\section*{Dose error under deadbeat pulse-energy control}

\paragraph{Conventions.} I number the laser pulses $n=1,2,\dots$ and give each the same nominal fluence $H_0$ at the wafer. Pulse $n$ delivers $H_0(1+e_n)$. Its relative error is the sum of a commanded offset and noise,
\begin{equation}
e_n=u_n+w_n ,\qquad \langle w_n\rangle=0,\qquad \langle w_nw_k\rangle=s^2\delta_{nk}.
\end{equation}
The noise is white, and its standard deviation $s$ does not depend on the command. "Spread" means standard deviation throughout. The slit is rectangular: inside its width $W$ along the scan the irradiance is uniform, and outside it is zero. Pulses are instantaneous on the time scale of the scan.

\subsection*{Problem 1: from slit to pulse sum}
The wafer moves at constant speed $v$ and the laser fires at repetition rate $f$. How many pulses does a wafer point receive, and what is the spread of its dose when no control acts ($u_n=0$)?

\paragraph{Solution.} Between pulses a point advances by $p=v/f$. I count it as exposed when its slit coordinate lies in the half-open interval $[0,W)$. If $W=Np$ with integer $N$, this interval contains exactly $N$ points of any lattice of spacing $p$, whatever the offset of the lattice. Every wafer point that crosses the whole slit therefore receives
\begin{equation}
N=\frac{Wf}{v}
\end{equation}
consecutive pulses. If $Wf/v$ lies between the integers $k$ and $k+1$, some points receive $k$ pulses and others $k+1$. I exclude that case by choosing the speed so that $N$ is an integer.

For a point whose first pulse is number $m+1$, the relative dose error is
\begin{equation}
\delta_m=\frac{1}{NH_0}\sum_{n=m+1}^{m+N}H_0(1+e_n)-1=\frac1N\sum_{n=m+1}^{m+N}e_n .
\end{equation}
Without control $e_n=w_n$. The $N$ variances add and the cross terms vanish, so
\begin{equation}
\sigma_{\rm free}=\frac{\sqrt{N s^2}}{N}=\frac{s}{\sqrt N}.
\end{equation}

\subsection*{Problem 2: what the deadbeat command does to the pulses}
Let the energy of each pulse be measured without error before the next command is set. Each command cancels the accumulated error of all earlier pulses. Find the accumulated error and the statistics of single pulses.

\paragraph{Solution.} I define $S_n=\sum_{k=1}^{n}e_k$ with $S_0=0$. The control law is
\begin{equation}
u_n=-S_{n-1}.
\end{equation}
Adding pulse $n$ to the running sum gives
\begin{equation}
S_n=S_{n-1}+u_n+w_n=w_n .
\end{equation}
The accumulated error is the noise of the latest pulse alone. All older noise has been removed, which is the deadbeat property. Taking the difference of successive sums, I get for $n\ge2$
\begin{equation}
e_n=S_n-S_{n-1}=w_n-w_{n-1},
\end{equation}
while $e_1=w_1$. Hence, for $n\ge2$,
\begin{equation}
\langle e_n^2\rangle=2s^2,\qquad \langle e_ne_{n+1}\rangle=-s^2,
\end{equation}
and pulses two or more apart are uncorrelated. A single pulse has become noisier by the factor $\sqrt2$, but its neighbours carry errors of opposite tendency. The command itself is $u_n=-w_{n-1}$, so the laser must accept commanded offsets of spread $s$.

\subsection*{Problem 3: the dose in a rectangular window}
Find the dose spread of a point that receives pulses $m+1$ to $m+N$ under this control, and compare it with $\sigma_{\rm free}$.

\paragraph{Solution.} The window sum is a difference of two accumulated errors. For $m\ge1$
\begin{equation}
\delta_m=\frac{S_{m+N}-S_m}{N}=\frac{w_{m+N}-w_m}{N}.
\end{equation}
Two independent noise terms survive, one from the last pulse in the window and one from the pulse just before it. Therefore
\begin{equation}
\boxed{\;\sigma_{\rm db}=\frac{\sqrt2\,s}{N}\;}\qquad(m\ge1).
\end{equation}
For the window that starts with the very first pulse, $S_0=0$ leaves one term, and the spread is $s/N$.

The pulse statistics of Problem 2 give the same answer. For $m\ge1$ the window holds $N$ variances $2s^2$ and $N-1$ neighbouring pairs, each pair counted twice:
\begin{equation}
N^2\sigma_{\rm db}^2=2Ns^2-2(N-1)s^2=2s^2 .
\end{equation}
The comparison with the uncontrolled laser is
\begin{equation}
\frac{\sigma_{\rm db}}{\sigma_{\rm free}}=\sqrt{\frac2N}.
\end{equation}
Control loses at $N=1$, breaks even at $N=2$ and wins for every larger count.

\subsection*{Problem 4: a loop gain that misses the deadbeat value}
Suppose the command is $u_n=-gS_{n-1}$ with $0<g<2$. Find the steady-state dose spread and the gain that minimises it for $N>2$.

\paragraph{Solution.} With $r=1-g$, so that $|r|<1$, the running sum obeys
\begin{equation}
S_n=rS_{n-1}+w_n .
\end{equation}
Starting from $S_0=0$, its variance after $m$ pulses is a geometric sum,
\begin{equation}
\langle S_m^2\rangle=s^2\,\frac{1-r^{2m}}{1-r^2}\;\longrightarrow\;\frac{s^2}{1-r^2}\qquad(m\to\infty).
\end{equation}
Iterating the recursion $N$ times across the window gives
\begin{equation}
S_{m+N}-S_m=-(1-r^N)S_m+\sum_{j=0}^{N-1}r^jw_{m+N-j}.
\end{equation}
The sum contains noise that arrives after pulse $m$, so it is independent of $S_m$. In steady state the variances add to
\begin{equation}
N^2\sigma_g^2=\frac{s^2}{1-r^2}\left[(1-r^N)^2+1-r^{2N}\right]=2s^2\,\frac{1-r^N}{1-r^2}.
\end{equation}
For $N>2$ and $0<|r|<1$ I have $r^N\le|r|^N<r^2$, so the last fraction exceeds 1. It equals 1 at $r=0$. The deadbeat gain $g=1$ thus gives the smallest dose spread within this family of controllers.

The opposite end provides a check. As $g\to0$, $r\to1$ and the fraction tends to $N/2$, which returns $\sigma_g\to s/\sqrt N$, the uncontrolled value.

At finite $m$ the variance of $S_m$ lies at or below its steady-state value, and so does the window variance. The steady-state formula is therefore an upper bound for every window.

\subsection*{Problem 5: a noisy energy meter}
I return to $g=1$ but let the meter report $e_n+q_n$. The reading errors $q_n$ are white, have zero mean and spread $q$, and are independent of the $w_n$. What is the dose spread for $m\ge1$?

\paragraph{Solution.} The controller now cancels the sum of the readings,
\begin{equation}
u_n=-S_{n-1}-\sum_{k=1}^{n-1}q_k ,
\end{equation}
so the true accumulated error is
\begin{equation}
S_n=w_n-\sum_{k=1}^{n-1}q_k .
\end{equation}
Reading errors are never corrected, and they pile up. Across a window the difference is
\begin{equation}
S_{m+N}-S_m=w_{m+N}-w_m-\sum_{k=m}^{m+N-1}q_k ,
\end{equation}
which holds $N$ reading errors. Hence
\begin{equation}
\sigma_q=\frac{\sqrt{2s^2+Nq^2}}{N}.
\end{equation}
The pulse noise enters as $1/N$, whereas the meter noise enters as $q/\sqrt N$. Setting $\sigma_q<s/\sqrt N$ shows when control still helps:
\begin{equation}
q^2<s^2\left(1-\frac2N\right).
\end{equation}

\subsection*{Problem 6: the smallest permitted pulse count}
A dose specification demands $3\sigma\le T$, where $T$ is a relative tolerance. Find the smallest permitted $N$ and the corresponding scan speed, with and without deadbeat control.

\paragraph{Solution.} I insert the two spreads into the specification and solve for the count. With $\lceil x\rceil$ the smallest integer not below $x$,
\begin{equation}
N_{\rm db}=\left\lceil\frac{3\sqrt2\,s}{T}\right\rceil,\qquad
N_{\rm free}=\left\lceil\frac{9s^2}{T^2}\right\rceil .
\end{equation}
Problem 1 turns each count into a speed,
\begin{equation}
v=\frac{Wf}{N}.
\end{equation}
At fixed $W$ and $f$, the smallest permitted count gives the fastest permitted scan. Apart from rounding, halving $T$ doubles the count with control and quadruples it without.

The dose $D_0$ has to be kept when the count changes, so the nominal pulse fluence is $H_0=D_0/N$.

\subsection*{Problem 7: a fast scan at the smallest permitted count}
I take a model scanner with an assumed pulse noise $s=3\,\%$, an assumed slit width $W=5$ mm at the wafer and an assumed repetition rate $f=6000\ \mathrm{s^{-1}}$. The noise $s$ is assumed to be the same at every pulse fluence used. The specification is $T=0.4\,\%$ for $3\sigma$, and the required dose is $D_0=30\ \mathrm{mJ/cm^2}$. Find the fastest scan, and find how much gain error and meter noise it tolerates.

\paragraph{Solution.} Before rounding, the count with control is $N_*=3\sqrt2\,s/T=31.82$. Rounding up and applying the formulas of Problem 6 gives:

\begin{center}
\begin{tabular}{lcc}
 & deadbeat control & no control\\
\hline
smallest count $N$ & 32 & 507\\
scan speed $v$ (mm/s) & 938 & 59.2\\
pulse fluence $H_0$ ($\mathrm{mJ/cm^2}$) & 0.938 & 0.0592\\
$3\sigma$ of dose (\%) & 0.3977 & 0.3997
\end{tabular}
\end{center}

Control raises the permitted speed by a factor of 15.8. The same factor appears in the pulse fluence, because fewer pulses must carry the same dose. One pulse fewer than the tabulated count would break the specification in either column.

How many pulses does it take to bring the dose error down to the tolerance, with and without control? The plot shows $3\sigma$ against the pulse count $N$, drawn as a continuous variable, for fixed pulse noise $s=3\,\%$. The two curves cross at $N=2$; beyond that the deadbeat curve falls more steeply and reaches $T$ near $N=32$, whereas the uncontrolled one gets there only near $N=507$.

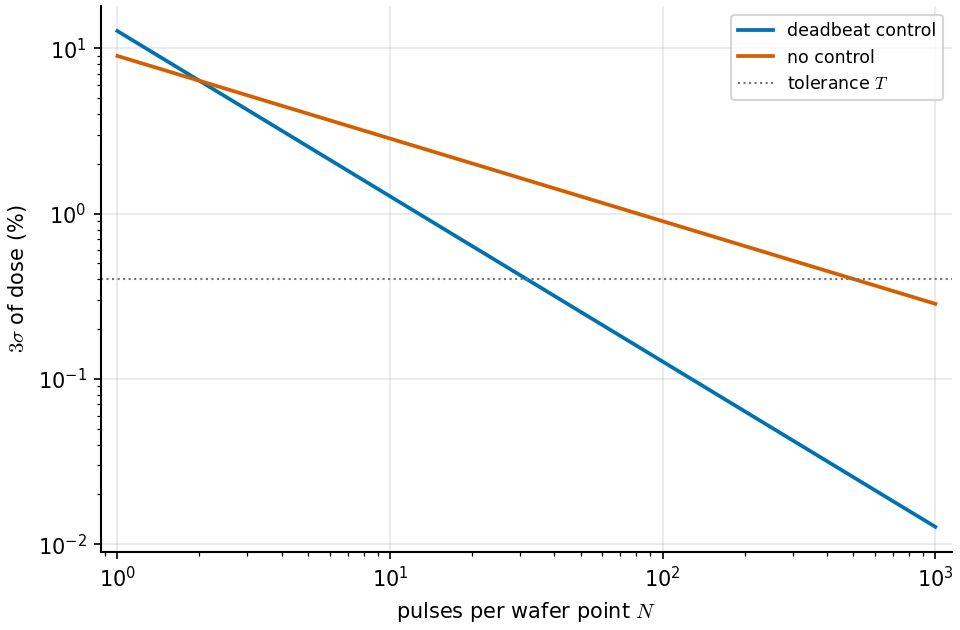

If I switched control off at the fast speed, the spread would be $s/\sqrt N=0.530\,\%$ instead of $\sqrt2\,s/N=0.133\,\%$. Meanwhile the single pulses under control have a spread of $\sqrt2\,s=4.24\,\%$, larger than the free-running $3\,\%$. The gain comes from the anticorrelation of neighbours.

The speed must also match the integer count. One additional pulse changes the dose by $1/N=3.12\,\%$, which exceeds the tolerance $T$.

Rounding $N_*$ up to $N$ leaves a margin. I spend it first on a gain shortfall, $g=1-r$ with $0\le r<1$, and keep the meter free of error. Since $1-r^N\le1$, Problem 4 shows that the specification is met if
\begin{equation}
\frac{3\sqrt2\,s}{N\sqrt{1-r^2}}\le T
\quad\Longleftrightarrow\quad
r\le\sqrt{1-\left(\frac{N_*}{N}\right)^2}.
\end{equation}
The right-hand side is 10.6 \%, so the gain may fall short of 1 by this amount.

Alternatively I keep $g=1$ and spend the margin on the meter. Problem 5 then requires
\begin{equation}
q\le\sqrt{\frac{(NT/3)^2-2s^2}{N}} ,
\end{equation}
which evaluates to 0.0799 \% per reading. In this model the same margin thus permits a larger relative error in the loop gain than in a single energy reading.

With deadbeat control, the fastest scan that meets the specification uses $N=32$ pulses per point at $v=938$ mm/s, and its dose spread is $\sqrt2\,s/N=0.133\,\%$.